COMPOSITIONAL PULLING OF COHERENT c-PLANE NITRIDE ALLOYS

STATEMENT

An InₓGa₁₋ₓN film grows along the c axis, and x is the fraction of cation sites held by In. From a given vapour at temperature T a relaxed film takes the content xᵣ. From the same vapour at the same temperature a coherent film takes the content x* = xᵣ + δx, where

δx = −K(xᵣ − xₛ) / [kBT/(xᵣ(1 − xᵣ)) − 2W + K],   (1)

K = 2Mvh²,   M = C₁₁ + C₁₂ − 2C₁₃²/C₃₃,

to first order in xᵣ − xₛ at fixed xᵣ. Two further statements hold under the premises below.

(a) The coherent content x* lies strictly between xₛ and xᵣ when these differ. The film is pulled towards the content that matches the substrate.

(b) If xₛ < xᵣ ≤ 1/2, the magnitude of δx from (1) is larger than that of the full shift x* − xᵣ.

SYMBOLS

a(x) is the in-plane lattice parameter of the unstrained alloy, and h = d ln a/dx. The matched content xₛ is defined by a(xₛ) = a_sub, the in-plane parameter of the substrate, with 0 ≤ xₛ ≤ 1. For a GaN substrate xₛ = 0. The volume per cation is v, the Cᵢⱼ are elastic constants with axis 3 along c, and kB is the Boltzmann constant. W is the interaction energy per cation, with the convention that the enthalpy of mixing per cation is Wx(1 − x).

PREMISES

P1. The unstrained alloy is a regular solution. Its free energy per cation, each cation being paired with one N, is

g₀(x) = xμ(InN) + (1 − x)μ(GaN) + Wx(1 − x) + kBT[x ln x + (1 − x) ln(1 − x)],

where μ(InN) and μ(GaN) belong to the unstrained binary solids.

P2. The growing layer exchanges In and Ga with the vapour until its free energy is at a local minimum with respect to x. The vapour at the surface is fixed, and so is its exchange potential Δ = μ(In) − μ(Ga).

P3. The substrate is rigid, the film is uniform, and its upper surface is free of stress. Linear elasticity holds with a positive definite elastic energy. The quantities Cᵢⱼ, v, h and W do not depend on x, and h is not zero.

P4. The unstrained alloy is locally stable from xₛ to xᵣ: kBT/(x(1 − x)) > 2W at xᵣ and at every x between xₛ and xᵣ.

PROOF

Step 1. Elastic energy density.

Coherence imposes the same strain ε along both in-plane axes, without shear. With ε₃ the strain along c, the energy density is

u = (C₁₁ + C₁₂)ε² + 2C₁₃εε₃ + ½C₃₃ε₃².

The stress along c is ∂u/∂ε₃ = 2C₁₃ε + C₃₃ε₃. It vanishes at the free surface and, by mechanical equilibrium of the uniform film, throughout the film. Hence ε₃ = −2C₁₃ε/C₃₃. Insertion gives

u = (C₁₁ + C₁₂)ε² − 4C₁₃²ε²/C₃₃ + 2C₁₃²ε²/C₃₃ = Mε².

Positive definiteness of the elastic energy makes M positive.

Step 2. Elastic energy per cation.

Since h is constant, ln a(x) = ln a(xₛ) + h(x − xₛ). The strain that brings the film from a(x) to a_sub = a(xₛ), measured as a logarithmic strain, is

ε = ln[a(xₛ)/a(x)] = −h(x − xₛ).

The elastic energy per cation is therefore

vu = Mvh²(x − xₛ)² = ½K(x − xₛ)²,

and its derivative with respect to x is K(x − xₛ). Here K > 0.

Step 3. Equilibrium with the vapour.

Replacing one Ga by one In in the layer leaves the number of N atoms unchanged, so the nitrogen potential drops out of the exchange. For a layer of N_c cation sites with free energy g(x) per cation, the part of the total free energy that varies with x is N_c[g(x) − xΔ]. Its minimum requires g′(x) = Δ.

For the relaxed film g = g₀, and the condition reads g₀′(xᵣ) = Δ. For the coherent film g = g₀ + ½K(x − xₛ)², and the condition reads g₀′(x*) + K(x* − xₛ) = Δ. Both films see the same Δ, so subtraction gives F(x*) = 0 with

F(x) = g₀′(x) − g₀′(xᵣ) + K(x − xₛ).   (2)

From P1,

g₀′(x) = μ(InN) − μ(GaN) + W(1 − 2x) + kBT ln[x/(1 − x)],

g₀″(x) = kBT/(x(1 − x)) − 2W.

The potentials of the binaries cancel in (2), which leaves

F(x) = kBT ln[x(1 − xᵣ)/(xᵣ(1 − x))] − 2W(x − xᵣ) + K(x − xₛ).   (3)

Step 4. Existence and direction, statement (a).

Let xₛ < xᵣ. By P4, g₀′ increases from xₛ to xᵣ, so F increases there too. At the upper end F(xᵣ) = K(xᵣ − xₛ) > 0. At the lower end F(xₛ) = g₀′(xₛ) − g₀′(xᵣ) < 0; for xₛ = 0 the logarithm makes F tend to −∞ instead. F therefore has one zero x* between xₛ and xᵣ. The second derivative of the coherent free energy per cation is F′(x*) = g₀″(x*) + K > 0, so x* is a local minimum. For xₛ > xᵣ the same argument applies with the signs of F at the two ends reversed. This proves (a).

Step 5. First-order shift.

Write A = g₀″(xᵣ) = kBT/(xᵣ(1 − xᵣ)) − 2W, which is positive by P4. Hold xᵣ fixed and regard F as a smooth function of x and xₛ. At x = xₛ = xᵣ it vanishes, with

∂F/∂x = A + K > 0,   ∂F/∂xₛ = −K.

By the implicit function theorem x* is a smooth function of xₛ near xᵣ, with slope dx*/dxₛ = K/(A + K) at xₛ = xᵣ. Hence

x* − xᵣ = −K(xᵣ − xₛ)/(A + K) + terms of second order in xᵣ − xₛ.

The first term is (1). Adding xᵣ − xₛ to it gives the equivalent form

xᵣ + δx − xₛ = (xᵣ − xₛ) A/(A + K),   (4)

so, to first order, the coherent film keeps the fraction A/(A + K) of the relaxed film's departure from the matched content.

Step 6. Sign of the error, statement (b).

Let xₛ < xᵣ ≤ 1/2. Differentiating F twice gives

F″(x) = −kBT(1 − 2x)/(x²(1 − x)²),

which is negative for 0 < x < 1/2. F is therefore strictly concave up to xᵣ and lies below its tangent at xᵣ for every smaller x. That tangent is

L(x) = K(xᵣ − xₛ) + (A + K)(x − xᵣ),

and its zero is x_L = xᵣ + δx, with δx from (1). By (4), x_L lies between xₛ and xᵣ. Hence F(x_L) < L(x_L) = 0. Since F increases from xₛ to xᵣ and vanishes at x*, it follows that x_L < x*. The first-order shift is thus larger in magnitude than the full shift, which proves (b).

NUMERICAL ILLUSTRATION: InGaN COHERENT ON GaN

Take T = 1050 K, a vapour that gives a relaxed film with xᵣ = 0.05, and xₛ = 0 for the GaN substrate. The compiled values for GaN are C₁₁ = 390 GPa and C₃₃ = 398 GPa (Oses 2018), and the model assigns them to the film. The remaining parameters are assumed: C₁₂ = 145 GPa, C₁₃ = 105 GPa, v = 23 Å³, h = 0.1 and W = 0.2 eV. The results below are those of this model.

1. The biaxial coefficient is M = C₁₁ + C₁₂ − 2C₁₃²/C₃₃ = 480 GPa.

2. The elastic term is K = 2Mvh² = 1.38 eV.

3. The thermal energy is kBT = 0.0905 eV, so A = kBT/(xᵣ(1 − xᵣ)) − 2W = 1.50 eV. It is positive. Because x(1 − x) increases from 0 to xᵣ, kBT/(x(1 − x)) − 2W is at least A for all 0 < x ≤ xᵣ, and P4 is satisfied.

4. Equation (1) gives δx = −K(xᵣ − xₛ)/(A + K) = −0.0239, and hence a coherent content xᵣ + δx = 0.0261.

5. The zero of (3), found numerically, is x* = 0.0297, a full shift of −0.0203. It is the sole zero in 0 < x < 1: since x(1 − x) ≤ 1/4, the slope F′ is at least 4kBT − 2W + K = 1.34 eV, which is positive.

The first-order shift is 1.18 times the full shift, in accordance with (b). In this model, coherence with GaN lowers the In content from 0.05 to 0.0261 by the first-order formula and to 0.0297 by the full equilibrium condition.

The first-order content passes through a maximum and then falls as xᵣ grows, whereas the content from the full equilibrium condition keeps rising. Both are plotted against the relaxed content xᵣ at T = 1050 K and xₛ = 0, with the other parameters as above, and the vertical line marks the vapour of the illustration, xᵣ = 0.05.

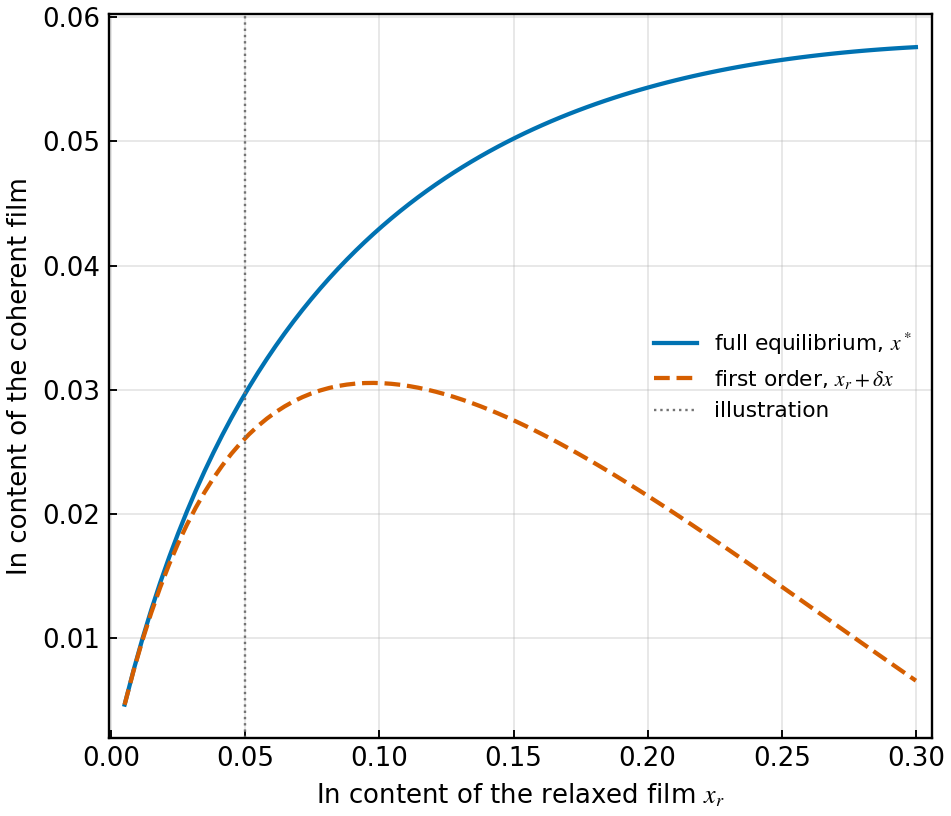

